**Q: My tunnel barrier averages 2 nm, with 0.1 nm roughness. How do I read the conductance change from this plot?**

Start with two thicknesses, then allow the full spread.

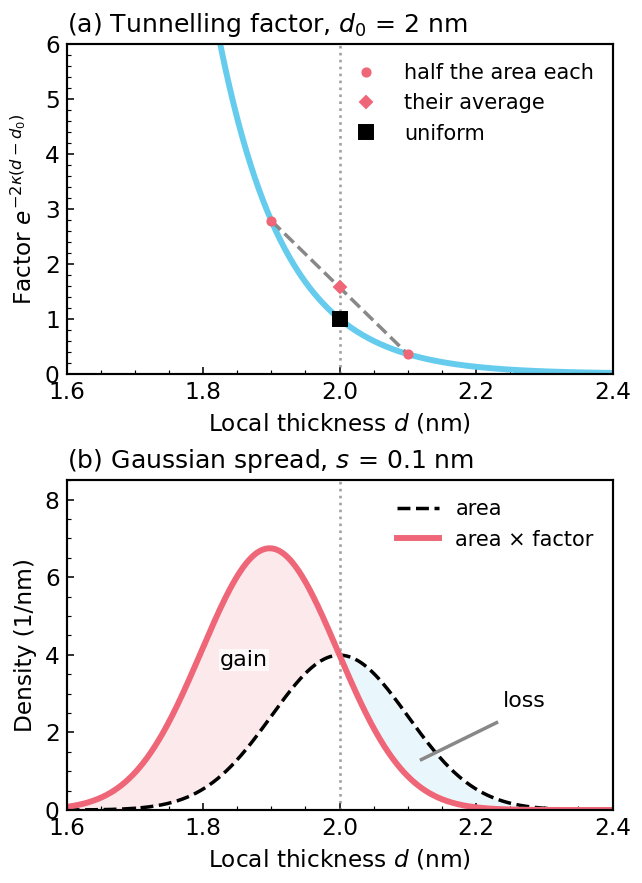

**1. Two thicknesses.** In (a), the blue curve gives a patch's conductance relative to a 2 nm patch. Patches conduct in parallel, so average their conductances: the diamond's height is the gain for a film split equally between the two circled thicknesses. It lies above the square because the curve bends upward.

**2. The full spread.** In (b), the dashed curve weights each thickness by area; the red one also includes its conductance. You need the ratio of the areas under them. Multiplying a Gaussian by an exponential shifts and rescales it but keeps its width, so just divide the peak heights: about 1.7.

**3. The thickness you'd infer.** Go back to (a) and find where the blue curve reaches 1.7: about 1.95 nm. A uniform film that thick would conduct equally well. Now compare the peaks in (b): this thickness lies midway between the most common thickness and the one carrying most current.

This is a model for a 1 eV barrier with free-electron mass, keeping only the exponential; the full transmission calculation gives 1.8. Patches must be much wider than about 0.6 nm to count separately.